\section*{Relative sensitivity factor from an implanted standard}

I want the factor that turns magnesium counts from gallium nitride into a concentration. The standard is a GaN layer that carries a known implanted dose of one magnesium isotope. The unknown is another GaN layer, measured for the same isotope. Concentrations are atoms per volume, the dose is atoms per area, and depth $x$ is counted from the original surface inward. All counts are counts per cycle.

\subsection*{Premises and notation}

One cycle lasts a time $T$. Within it the instrument counts the impurity ion for a time $t_i$ and a gallium-bearing matrix ion for a time $t_m$. There are $N$ cycles, and the final crater has depth $d$. I use these premises for the standard.

\begin{enumerate}
\item The surface recedes at a constant speed $v$, and ions are accepted from a constant area $A$. The cycles therefore divide the crater into $N$ slices of equal thickness
\begin{equation}
\Delta=vT=\frac{d}{N}.
\end{equation}
\item The probability that a sputtered impurity atom ends as a counted ion is $\eta_i$. The corresponding probability for an atom of the matrix reference isotope is $\eta_m$. Both are constant over the crater: the implant is dilute enough to leave the matrix emission unchanged.
\item The reference isotope has a uniform concentration $C_m$. It leaves the surface at $C_m$ atoms per eroded volume in every cycle, so I set any surface transient to zero.
\item Detector counts are proportional to arriving ions, apart from an additive instrumental background $B$ per cycle. The layer may also hold a uniform native concentration $C_0$ of the measured isotope, which leaves at $C_0$ atoms per eroded volume.
\item The implanted dose is $D$, and all of it is emitted between $x=0$ and $x=d$.
\end{enumerate}

In the derivation the symbols for counts mean expected counts. Observed counts replace them when I evaluate the result, and their scatter is treated separately below.

\subsection*{What the sputtered flux says about the dose}

The primary beam mixes atoms before they leave, so the emitted profile need not equal the implanted profile $C(x)$. Let $g(x-y)\,dx$ be the probability that an atom implanted at depth $y$ leaves while the eroded depth passes from $x$ to $x+dx$. The emitted profile is then
\begin{equation}
c(x)=\int g(x-y)\,C(y)\,dy .
\end{equation}
Each implanted atom leaves once, which gives $\int g(u)\,du=1$. Both functions are non-negative, so I may exchange the order of integration:
\begin{equation}
\int c(x)\,dx=\int C(y)\left[\int g(x-y)\,dx\right]dy=\int C(y)\,dy=D .
\end{equation}
Mixing moves the profile and broadens it, but leaves its area equal to the dose. By premise 5 the integral of $c$ may be taken from 0 to $d$. This is why I calibrate with the area under the profile: it does not require knowledge of $g$.

\subsection*{Counts in one cycle}

While the surface recedes by $dx=v\,dt$, the accepted area loses $A\,c(x)\,dx$ implanted atoms and $A\,C_0\,dx$ native atoms. The impurity window of cycle $k$ covers a depth $vt_i$. Let $c_k$ be the mean of $c(x)$ over that window. Multiplying the atoms lost by the counting probability and adding the instrumental background gives
\begin{equation}
I_k=\eta_i A v t_i\,(c_k+C_0)+B .
\end{equation}
The part that does not depend on the implant is
\begin{equation}
I_b=\eta_i A v t_i\,C_0+B ,
\end{equation}
so that
\begin{equation}
I_k-I_b=\eta_i A v t_i\,c_k .
\end{equation}
The same argument for the matrix ion gives
\begin{equation}
I_m=\eta_m A v t_m\,C_m .
\end{equation}
I divide the last two equations. The area and the recession speed cancel:
\begin{equation}
\frac{I_k-I_b}{I_m}=\frac{\eta_i t_i}{\eta_m t_m C_m}\,c_k .
\end{equation}
This suggests the definition
\begin{equation}
\mathrm{RSF}=C_m\,\frac{\eta_m t_m}{\eta_i t_i},
\end{equation}
with which the implanted concentration in the standard is
\begin{equation}
c_k=\mathrm{RSF}\,\frac{I_k-I_b}{I_m}.
\end{equation}
The count ratio has no unit, so the RSF has the unit of concentration. In this convention a large RSF belongs to an impurity that yields few counts per atom. The definition contains two counting probabilities that I do not know separately. The dose supplies their ratio.

\subsection*{Summing over the crater}

Each window mean represents a slice of thickness $\Delta$. I approximate the area under the emitted profile by the sum over slices:
\begin{equation}
D=\int_0^d c(x)\,dx\simeq\Delta\sum_{k=1}^{N}c_k .
\end{equation}
If the impurity were counted throughout the cycle, $t_i=T$, each $c_k$ would be the mean over its whole slice and the sum would equal the integral. For a shorter window the equality is a sampling condition, which I examine in the next section. Inserting the concentration and the slice thickness gives
\begin{equation}
D=\frac{d}{N}\,\frac{\mathrm{RSF}}{I_m}\sum_{k=1}^{N}(I_k-I_b).
\end{equation}
The background is the same in every cycle, so its sum is $NI_b$. Solving for the factor,
\begin{equation}
\boxed{\;\mathrm{RSF}=\frac{D\,N\,I_m}{d\left(\displaystyle\sum_{k=1}^{N}I_k-N I_b\right)}\;}
\end{equation}

A first check is to let the crater run deeper. Suppose I add $P$ cycles beyond the implant, each with count $I_b$. The depth becomes $d(N+P)/N$, and the net sum becomes
\begin{equation}
\sum_{k=1}^{N}I_k+P I_b-(N+P)I_b=\sum_{k=1}^{N}I_k-NI_b .
\end{equation}
The ratio of cycle number to depth is still $1/\Delta$, and the net sum is unchanged. The RSF is therefore independent of how far I sputter past the implant. Without the background subtraction this would fail, because each additional cycle would add $I_b$ to the denominator's sum.

\subsection*{When sampling part of each cycle is sufficient}

Let $w=t_i/T$ be the fraction of the cycle spent on the impurity. I define the window mean around depth $x$,
\begin{equation}
f(x)=\frac{1}{w\Delta}\int_{-w\Delta/2}^{w\Delta/2}c(x+u)\,du ,
\end{equation}
and place the window centres at $x_0+k\Delta$. To isolate the sampling error from the loss of tails, I extend the sum to all integers:
\begin{equation}
F(x_0)=\Delta\sum_{k=-\infty}^{\infty}f(x_0+k\Delta).
\end{equation}
Shifting $x_0$ by $\Delta$ relabels the terms, so $F$ has period $\Delta$. Its Fourier coefficients follow by joining the shifted intervals into the whole axis:
\begin{equation}
a_m=\frac1\Delta\int_0^\Delta F(x_0)e^{-2\pi i m x_0/\Delta}dx_0
=\int_{-\infty}^{\infty}f(x)e^{-2\pi i m x/\Delta}dx .
\end{equation}
I now take the emitted profile to be a Gaussian of area $D$, centre $R$ and standard deviation $\sigma$. The transform of the Gaussian is multiplied by the transform of the window:
\begin{equation}
a_m=D\,e^{-2\pi i mR/\Delta}\,e^{-2\pi^2m^2\sigma^2/\Delta^2}\,
\frac{\sin(\pi m w)}{\pi m w},\qquad a_0=D .
\end{equation}
The coefficients are absolutely summable and $F$ is smooth, so the series equals $F$. Pairing $m$ with $-m$,
\begin{equation}
\frac{F(x_0)}{D}=1+2\sum_{m=1}^{\infty}e^{-2\pi^2m^2\sigma^2/\Delta^2}\,
\frac{\sin(\pi m w)}{\pi m w}\cos\frac{2\pi m(x_0-R)}{\Delta}.
\end{equation}
The first term is the dose and the others are the sampling error. For $w=1$ every sine vanishes, as it must when the windows fill the cycles. For $w<1$ the error is controlled by $\sigma/\Delta$, the number of slices per standard deviation. Thinner slices suppress it exponentially in $(\sigma/\Delta)^2$.

The finite crater adds a second error, the part of the profile that the $N$ windows miss. If the sum collects a fraction $q$ of the dose, the boxed formula returns the true factor divided by $q$. For the Gaussian and centred windows, integration over each window gives
\begin{equation}
q=\sum_{k=1}^{N}\frac{1}{2w}\left[
\operatorname{erf}\frac{(k-\frac12+\frac w2)\Delta-R}{\sqrt2\,\sigma}
-\operatorname{erf}\frac{(k-\frac12-\frac w2)\Delta-R}{\sqrt2\,\sigma}\right].
\end{equation}
This single number contains both errors, and I can evaluate it for a measured set of cycles.

\subsection*{Carrying the factor to the unknown}

I mark the unknown's quantities with a prime. Its matrix is also GaN with the same $C_m$. I keep the same ion species, beam conditions and ratio of counting times, and I assume that $\eta_i'/\eta_m'=\eta_i/\eta_m$. The cycle counts are
\begin{equation}
I_i'-B'=\eta_i'A'v't_i'c',\qquad I_m'=\eta_m'A'v't_m'C_m .
\end{equation}
Here $c'$ is the window mean of the emitted magnesium profile. Division again removes the area and speed, and the remaining factor is the RSF defined above:
\begin{equation}
\boxed{\;c'=\mathrm{RSF}\,\frac{I_i'-B'}{I_m'}\;}
\end{equation}
Two points about this equation need care in my records.

First, the two backgrounds have different roles. In the standard I subtract native magnesium together with the instrumental counts, because $D$ counts implanted atoms. In the unknown I subtract the instrumental part $B'$. Subtracting counts that come from magnesium in the unknown would remove part of the concentration I want.

Second, the RSF depends on the counting times through $t_m/t_i$. If the unknown is measured with other times, the factor to use is
\begin{equation}
\mathrm{RSF}'=\mathrm{RSF}\,\frac{t_m'}{t_m}\,\frac{t_i}{t_i'} .
\end{equation}
Doubling the impurity time alone doubles the net impurity count and halves the factor, so the concentration is unchanged.

The result $c'$ refers to the measured isotope. If that isotope makes up a fraction $a$ of the magnesium in the unknown, the total magnesium concentration is $c'/a$.

\subsection*{Uncertainty}

I write $G=\sum_k I_k$ and $S=G-NI_b$. The background is the mean over $M$ cycles on an unimplanted piece of the same layer, with the same settings. The matrix count is the mean over the $N$ cycles of the standard. I take all counts as independent Poisson variables and estimate each variance by the observed count. Then
\begin{equation}
\operatorname{var}G=G,\qquad \operatorname{var}I_b=\frac{I_b}{M},\qquad
\operatorname{var}I_m=\frac{I_m}{N}.
\end{equation}
The background enters $S$ with the coefficient $-N$, so
\begin{equation}
\operatorname{var}S=G+\frac{N^2I_b}{M}.
\end{equation}
The RSF is a product of powers of $D$, $d$, $I_m$ and $S$, each with exponent $+1$ or $-1$. To first order, with independent errors, the squared relative uncertainties add:
\begin{equation}
r_{\rm RSF}^2=r_D^2+r_d^2+\frac{G+N^2I_b/M}{S^2}+\frac{1}{N I_m}.
\end{equation}
For one cycle of the unknown, with $B'$ averaged over $M'$ cycles of a magnesium-free blank, the same argument gives
\begin{equation}
r_{c'}^2=r_{\rm RSF}^2+\frac{I_i'+B'/M'}{(I_i'-B')^2}+\frac1{I_m'} .
\end{equation}
The first term is shared by every concentration obtained from the same standard. Averaging more cycles of the unknown reduces the other two terms and leaves the first one in place.

\subsection*{Illustration: magnesium in GaN}

I apply the formulas to a model GaN standard with constructed readings. The dose is 10¹⁴ cm$^{-2}$, the crater depth is 600 nm, and there are 12 cycles. The matrix count is 200000 per cycle. The background is 40 per cycle, averaged over 12 cycles. The impurity counts are as follows.

\begin{center}
\begin{tabular}{lrrrrrr}
Cycle & 1 & 2 & 3 & 4 & 5 & 6\\
$I_k$ & 271 & 1812 & 8140 & 22610 & 37490 & 37620\\[4pt]
Cycle & 7 & 8 & 9 & 10 & 11 & 12\\
$I_k$ & 22540 & 8195 & 1785 & 262 & 59 & 41
\end{tabular}
\end{center}

The slice thickness is 50 nm. The gross sum is $G=$ 140825, and subtracting $NI_b$ leaves $S=$ 140345. The boxed formula gives

\begin{center}
RSF = 2.85 × 10¹⁹ cm$^{-3}$.
\end{center}

Had I left the background in the sum, the factor would have been multiplied by $S/G=$ 0.9966. As a reading of the standard itself, cycle 6 corresponds to an implanted concentration of 5.36 × 10¹⁸ cm$^{-3}$.

Next I check the sampling. I assign each net count to the centre of its slice. The centroid is then 250 nm and the standard deviation is 69.9 nm. I use these two values for the Gaussian and an assumed impurity time fraction $w=$ 0.2, with centred windows. The part of the dose missed by the sum is $1-q=$ 0.013 percent. The leading exponential of the sampling error, $2e^{-2\pi^2\sigma^2/\Delta^2}$, is 3.4 × 10⁻¹⁷, which is smaller than this deficit. Within the Gaussian model the tails outside the crater therefore account for the deficit, and the slices are thin enough.

The implanted concentration in the standard is plotted against depth, with each reading $c_k$ at the centre of its slice and the Gaussian drawn for the dose 10¹⁴ cm$^{-2}$, the centroid 250 nm and the standard deviation 69.9 nm. The Gaussian follows the readings from the peak into both tails. The last two readings lie below the horizontal line at 5.7 × 10¹⁵ cm$^{-3}$, the concentration to which the subtracted background $I_b$ would correspond.

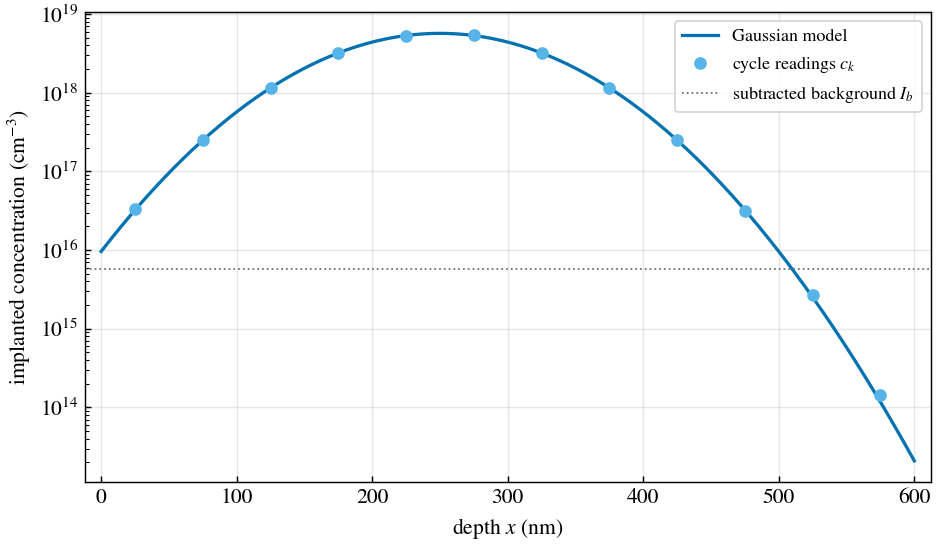

For the uncertainty I assume relative standard uncertainties of 3 percent in the dose and 2 percent in the crater depth. The counting term from $S$ contributes 0.27 percent and the matrix count 0.065 percent. The combined relative uncertainty of the RSF is 3.6 percent. The dose is its largest contribution, and the missed part $1-q$ is smaller than the dose uncertainty.

The unknown is a model magnesium-doped GaN layer measured with the same counting times. One cycle gives 5200 magnesium counts and 180000 matrix counts. A magnesium-free blank gives an instrumental background of 25 counts, averaged over 12 cycles. The concentration of the measured isotope in that cycle is

\begin{center}
$c'=$ 8.19 × 10¹⁷ cm$^{-3}$,
\end{center}

with a relative standard uncertainty of 3.9 percent, or 3.2 × 10¹⁶ cm$^{-3}$.